Dear colleague,

The rule for splitting power between leakage and switching at fixed speed assumes that one threshold voltage serves both the transistor that drives and the transistor that is off. Drain-induced barrier lowering (DIBL) separates the two. In the 77 K model below, the separation raises the total power by 16.3 %, yet it changes the optimal power ratio by less than five percent.

**The rule and the place of the assumption**

Let $V$ be the supply, $V_T$ the threshold magnitude and $s=nkT/q$, with $q>0$. Activity $a$, capacitance $C$, frequency $f$, temperature, $n$, $I_0$ and the exponent $\alpha>1$ are held constant. The two powers are

$$P_{\rm dyn}=aCV^2f,\qquad P_{\rm leak}=I_0V\,e^{-V_T/s}.$$

With a drive current proportional to $(V-V_T)^\alpha$, fixed delay means that $V/(V-V_T)^\alpha$ is constant. The threshold is then a function of the supply, and differentiation gives

$$D\equiv V\frac{dV_T}{dV}=\frac{(\alpha-1)V+V_T}{\alpha}.$$

Setting $d(P_{\rm dyn}+P_{\rm leak})/dV=0$ yields $2P_{\rm dyn}=P_{\rm leak}(D/s-1)$, so for $D>s$

$$r_0=\frac{P_{\rm leak}}{P_{\rm dyn}}=\frac{2}{D/s-1}=\frac{2s}{D-s}.$$

The assumption enters when $dV_T/dV$, obtained from the delay, is inserted into the derivative of the leakage exponent. That step requires the driving and the off-state thresholds to move together.

**Two thresholds**

Let the threshold at drain voltage $V_D$ be $V_{T0}-\lambda V_D$, with constant $\lambda>0$. The off transistor has $V_D=V$. For the driving transistor I take one effective drain voltage $\kappa V$, with $0\le\kappa\le1$. From here on $V_T$ denotes the driving threshold, so the delay constraint and $D$ keep their form. The off-state threshold is

$$V_{T,\rm off}=V_T-\eta V,\qquad \eta=\lambda(1-\kappa).$$

If $\kappa=1$, then $\eta=0$ and DIBL drops out: the design value $V_{T0}$ rises by $\lambda V$, and the optimal $V$, $V_T$ and power stay as they were. What matters is the difference in DIBL between the two states.

With $V_{T,\rm off}$ in the leakage exponent, the same minimisation gives

$$r=\frac{2s}{D-\eta V-s}\simeq r_0\left(1+\frac{\eta V}{D-s}\right).$$

This is the first correction at a given pair $(V,V_T)$. It does not yet compare the same circuit with and without the effect, because the added leakage moves the optimum.

**The correction for the same circuit**

Keep the delay constant and $c=I_0/(aCf)$ fixed. The definition of the ratio supplies a second equation,

$$r=\frac{c}{V}\,e^{-(V_T-\eta V)/s}.$$

The curvature of the threshold function is also needed. The delay constraint gives

$$w\equiv V^2\frac{d^2V_T}{dV^2}=\frac{(\alpha-1)(V-V_T)}{\alpha^2},\qquad V\frac{dD}{dV}=D+w.$$

Write $V_1=dV/d\eta$ at $\eta=0$. The logarithmic derivatives of the two expressions for $r$ must agree:

$$\frac{V}{s}-\frac{D+s}{sV}V_1=\frac{1}{D-s}\left(V-\frac{D+w}{V}V_1\right).$$

Solving for $V_1$ and substituting back gives

$$V_1=\frac{V^2(D-2s)}{\Delta},\qquad \left.\frac{d\ln r}{d\eta}\right|_{0}=\frac{V(s-w)}{\Delta},$$

$$\Delta=D^2-sD-s^2-sw.$$

At the stationary point of the original problem, $V^2P''/P_{\rm leak}=\Delta/s^2$, where $P$ is the total power and primes denote derivatives with respect to $V$. Hence $\Delta>0$ makes it a local minimum, and the sign of the correction is the sign of $s-w$. The term $s$ raises the ratio. The term $w$ lowers it.

The total power follows more directly. At the optimum $dP/dV=0$, so to first order the explicit dependence on $\eta$ is all that counts:

$$\left.\frac{d\ln P}{d\eta}\right|_0=\frac{r_0}{1+r_0}\frac{V}{s}=\frac{2V}{D+s}.$$

**Size at 77 K**

Take a model CMOS circuit at 77 K with assumed $n=1.2$, which gives $s=7.96$ mV. Let its optimum without the threshold difference lie at assumed values $V=0.5$ V and $V_T=0.06$ V, with assumed $\alpha=1.3$. The original rule gives $r_0=0.104$.

For DIBL I assume $\lambda=0.1$ (volts per volt) and $\kappa=0.75$, the midpoint of a drain swing from $V$ to $V/2$. Then $\eta=0.0250$. At unchanged $V$ and $V_T$ this multiplies the leakage by $e^{\eta V/s}=4.81$.

The table compares the first-order formulas with the full solution of the same model.

| Change caused by $\eta$ | First order | Full solution |
|---|---:|---:|
| Ratio required by the optimum condition at unchanged $V$, $V_T$ (%) | 8.14 | 8.86 |
| Ratio after re-optimisation (%) | −3.63 | −3.69 |
| Optimal supply (mV) | 37.7 | 40.1 |
| Total power after re-optimisation (%) | 14.7 | 16.3 |

The re-optimised ratio falls because $w=78.1$ mV exceeds $s$. The circuit answers the extra leakage with a higher supply and a higher driving threshold. Most of the cost therefore appears as switching power, and the ratio conceals it.

How much of the growing cost of DIBL does the power ratio reveal? The curves show the total power, the supply and the ratio after re-optimisation, each divided by its value at $\lambda=0$, as $\lambda$ varies with $\kappa=0.75$, $T=77$ K, $n=1.2$, $\alpha=1.3$, the delay and $c$ held fixed. Power and supply climb with $\lambda$, while the ratio drifts slightly downward.

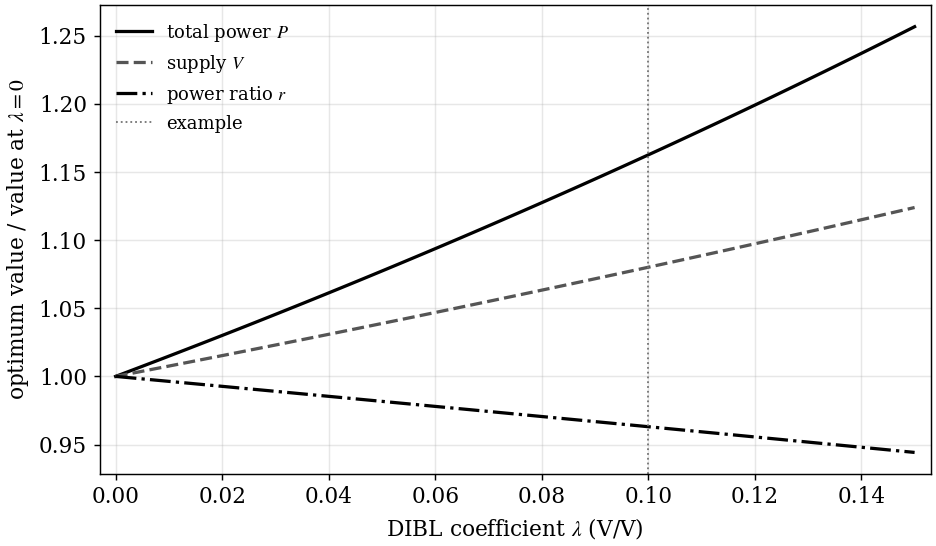

**What to measure**

Two thresholds are needed at the chosen supply: $V_T$ from the drive current that sets the delay, and $V_{T,\rm off}$ from the off-current at full drain bias. If the two methods give the same threshold at equal drain voltage, their difference divided by $V$ is $\eta$. If the off-state value is the one at hand, substituting $V_T=V_{T,\rm off}+\eta V$ gives

$$r=\frac{2}{\dfrac{(\alpha-1)(1-\eta)V+V_{T,\rm off}}{\alpha s}-1}.$$

In the 77 K example, the ratio after re-optimisation stays within five percent of its original value $r_0$ although the two thresholds differ; the supply and the total power change by larger percentages.